\section*{Statistical error of a Monte Carlo drift velocity: from saturation to the low-field limit}

\subsection*{Statement}

Let $N$ independent carriers be in the stationary state of a uniform field of magnitude $F$. Let $v$ be the velocity component along the electric force, $v_d$ its mean, $\delta v=v-v_d$, and $e>0$ the elementary charge. The drift velocity is estimated by averaging $v$ over all carriers and over a window of length $T$. Define
\begin{equation}
C(s)=\langle \delta v(t)\,\delta v(t+s)\rangle ,\qquad D=\int_0^\infty C(s)\,ds ,
\end{equation}
with $\int_0^\infty |C|\,ds$ finite and $D>0$. For $T$ much longer than the correlation time, the estimate $\hat v$ has
\begin{equation}
\operatorname{var}\hat v=\frac{2D}{NT},\qquad
r\equiv\frac{\sqrt{\operatorname{var}\hat v}}{v_d}=\frac{1}{v_d}\sqrt{\frac{2D}{NT}} .
\end{equation}
For nondegenerate carriers at lattice temperature $T_L$ with low-field mobility $\mu$, the low-field form is
\begin{equation}
r=\frac{1}{F}\sqrt{\frac{2k_BT_L}{e\mu NT}} ,
\end{equation}
which diverges as $F\to0$ at fixed $NT$.

\subsection*{Question}

A model semiconductor represents the setting of electrons in 4H-SiC at saturated velocity. Its transport parameters are assumed, so the numerical results belong to the model.

\emph{Saturated branch.} At and above 5 × 10⁵ V/cm, the drift velocity is $v_s=$ 2 × 10⁷ cm/s (assumed), and $C(s)=\sigma^2e^{-s/\tau_s}$ with assumed $\sigma=$ 2.5 × 10⁷ cm/s and $\tau_s=$ 20 fs. These three parameters do not depend on the field.

\emph{Ohmic branch.} At and below 500 V/cm, collisions occur at a constant rate $1/\tau_0$. Each one redraws the velocity from the Maxwell distribution at $T_L$. The assumed mobility is $\mu=$ 800 cm$^2$/(V\,s) at $T_L=$ 300 K, and the assumed isotropic effective mass $m$ is 0.4 free-electron masses.

The reference run has $F=$ 5 × 10⁵ V/cm, $N=$ 10000 and $T=$ 20 ps. How does $r$ respond to each of these changes?

\begin{enumerate}
\item[A.] The field is doubled.
\item[B.] The number of carriers is quadrupled.
\item[C.] The window is shortened to $T'=2\tau_s$.
\item[D.] The field is lowered to 500 V/cm.
\item[E.] Starting from D, the field is lowered to 50 V/cm.
\item[F.] Starting from D, the lattice temperature is raised to 600 K, with $\mu\propto T_L^{-2}$ assumed and $m$ fixed.
\end{enumerate}

\subsection*{Prediction by reasoning}

\begin{enumerate}
\item[A.] No change: both the drift and its fluctuations are independent of the field on this branch.
\item[B.] A fall to one half: the variance of a mean of independent carriers is proportional to $1/N$.
\item[C.] A rise, but by less than $\sqrt{T/T'}$. The short window contains few long time separations, so part of the positive correlation integral is missing.
\item[D.] A rise: the drift falls from $v_s$ to $\mu F$, by a factor of 50.0, while $D$ rises, since its thermal part $\mu k_BT_L/e$ alone exceeds the saturated value $\sigma^2\tau_s$.
\item[E.] A tenfold rise: the thermal noise stays and the drift falls tenfold.
\item[F.] A rise: the noise amplitude varies as $\sqrt{\mu T_L}$ and the drift as $\mu$, hence $r\propto\sqrt{T_L/\mu}\propto T_L^{3/2}$.
\end{enumerate}

\subsection*{Proof}

\emph{Variance.} For one carrier, the variance of the time average is the double integral of $C(|t-t'|)$ over the square of side $T$, divided by $T^2$. Collecting pairs with the same separation $s$ gives the weight $2(T-s)$, so that
\begin{equation}
\operatorname{var}\hat v_1=\frac{2}{T}\int_0^T\left(1-\frac{s}{T}\right)C(s)\,ds .
\end{equation}
Since $|C|$ is integrable, dominated convergence gives $T\operatorname{var}\hat v_1\to2D$ as $T\to\infty$. The displacement in time $T$ is $T\hat v_1$, with variance tending to $2DT$; thus $D$ is the longitudinal diffusion coefficient. Averaging over $N$ independent carriers divides the variance by $N$.

For $C(s)=\sigma^2e^{-s/\tau}$ the integral is
\begin{equation}
\operatorname{var}\hat v_1=\frac{2\sigma^2\tau}{T}\,g\!\left(\frac{T}{\tau}\right),\qquad
g(\theta)=1-\frac{1-e^{-\theta}}{\theta} .
\end{equation}
Hence $D=\sigma^2\tau$, and the long-window law overstates the variance by a fraction $1-g<\tau/T$ of its own value.

\emph{Low field.} On the ohmic branch a carrier accelerates at $a=eF/m$ between collisions, and a collision resets its mean velocity to zero. The mean therefore obeys
\begin{equation}
\frac{d\langle v\rangle}{dt}=a-\frac{\langle v\rangle}{\tau_0} .
\end{equation}
Its stationary value is $v_d=a\tau_0=\mu F$ with $\mu=e\tau_0/m$, and any deviation decays as $e^{-s/\tau_0}$. Therefore $C(s)=C(0)e^{-s/\tau_0}$.

The velocity is the sum of a thermal part, of variance $k_BT_L/m$, and $a$ times the time since the last collision. That time is exponentially distributed with variance $\tau_0^2$ and is independent of the thermal part. Consequently
\begin{equation}
C(0)=\frac{k_BT_L}{m}+v_d^2,\qquad
D=\frac{\mu k_BT_L}{e}+\tau_0v_d^2 .
\end{equation}
As $F\to0$ the second term of $D$ vanishes and the Einstein relation $D_0=\mu k_BT_L/e$ remains. Inserting $D_0$ and $v_d=\mu F$ into the expression for $r$ gives the low-field form. The ratio of the second term to the first is $mv_d^2/(k_BT_L)$, which is the condition for low field: this ratio must be small.

\subsection*{Calculation}

\emph{Reference.} The saturated branch has $D_s=\sigma^2\tau_s=$ 12.5 cm$^2$/s, and the long-window law gives $r=$ 0.0559\,\%.

\emph{Change C.} With $T'=2\tau_s$, the ratio to the reference is
\begin{equation}
\frac{r_C}{r}=\sqrt{\frac{T}{T'}\,g(2)} ,
\end{equation}
which equals 16.8, whereas $\sqrt{T/T'}$ alone would give 22.4.

\emph{Change D.} The Einstein relation gives $D_0=$ 20.7 cm$^2$/s, and the ratio separates into signal and noise:
\begin{equation}
\frac{r_D}{r}=\frac{v_s}{\mu F}\sqrt{\frac{D_0}{D_s}} .
\end{equation}
The first factor is 50.0 and the second 1.29, so the loss of drift is the larger contribution. At this field $mv_d^2/(k_BT_L)=$ 0.0014, and $\tau_0/T=$ 0.0091; these are the small quantities dropped from the low-field form.

How long must the window be before the long-window law holds on each branch? The plot shows $r$ against $T$ for $N=$ 10000 carriers, on the saturated branch and on the ohmic branch at 500 V/cm and 300 K, from the finite-window variance and from the long-window law. Each pair of curves merges once $T$ is well above the correlation time, $\tau_s=$ 20 fs or $\tau_0=$ 182 fs, while for shorter windows the law overstates the error.

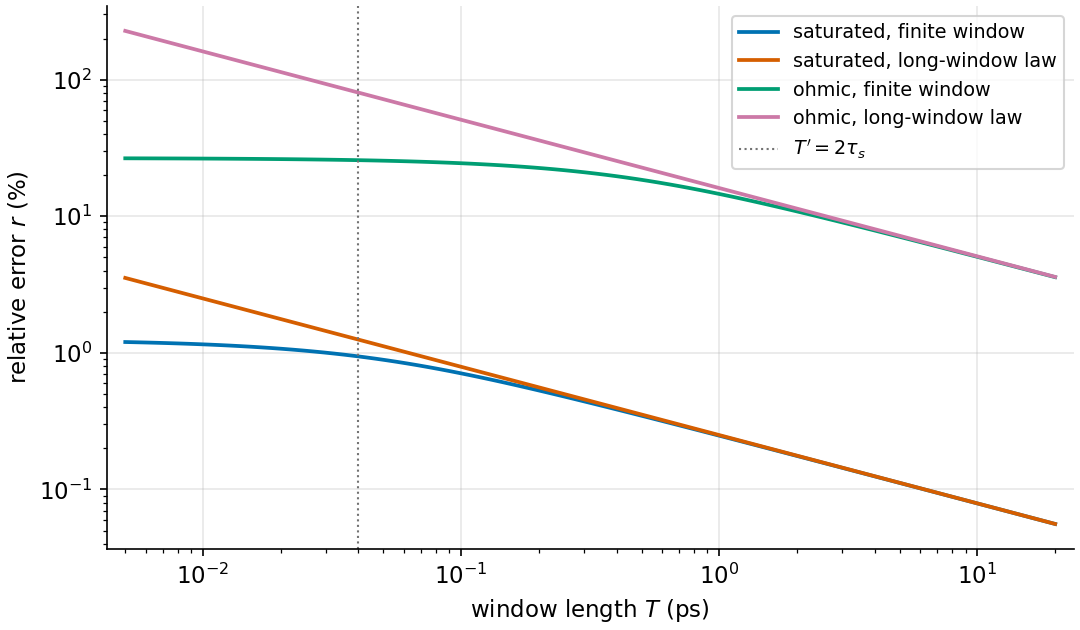

\begin{center}
\begin{tabular}{llll}
Case & $r$ (\%) & Compared with & Factor \\
\hline
Reference & 0.0559 & -- & -- \\
A, field doubled & 0.0559 & reference & 1 \\
B, carriers quadrupled & 0.0280 & reference & 0.500 \\
C, short window & 0.942 & reference & 16.8 \\
D, ohmic field & 3.60 & reference & 64.3 \\
E, field a further tenfold lower & 36.0 & D & 10.0 \\
F, hotter lattice & 10.2 & D & 2.83 \\
\end{tabular}
\end{center}

The signs and scalings agree with the predictions. Since $r\propto(NT)^{-1/2}$, restoring the reference error in case D requires $NT$ to be multiplied by $(r_D/r)^2=$ 4140. In the low-field form, each further tenfold reduction of the field multiplies the required $NT$ by $10^2$.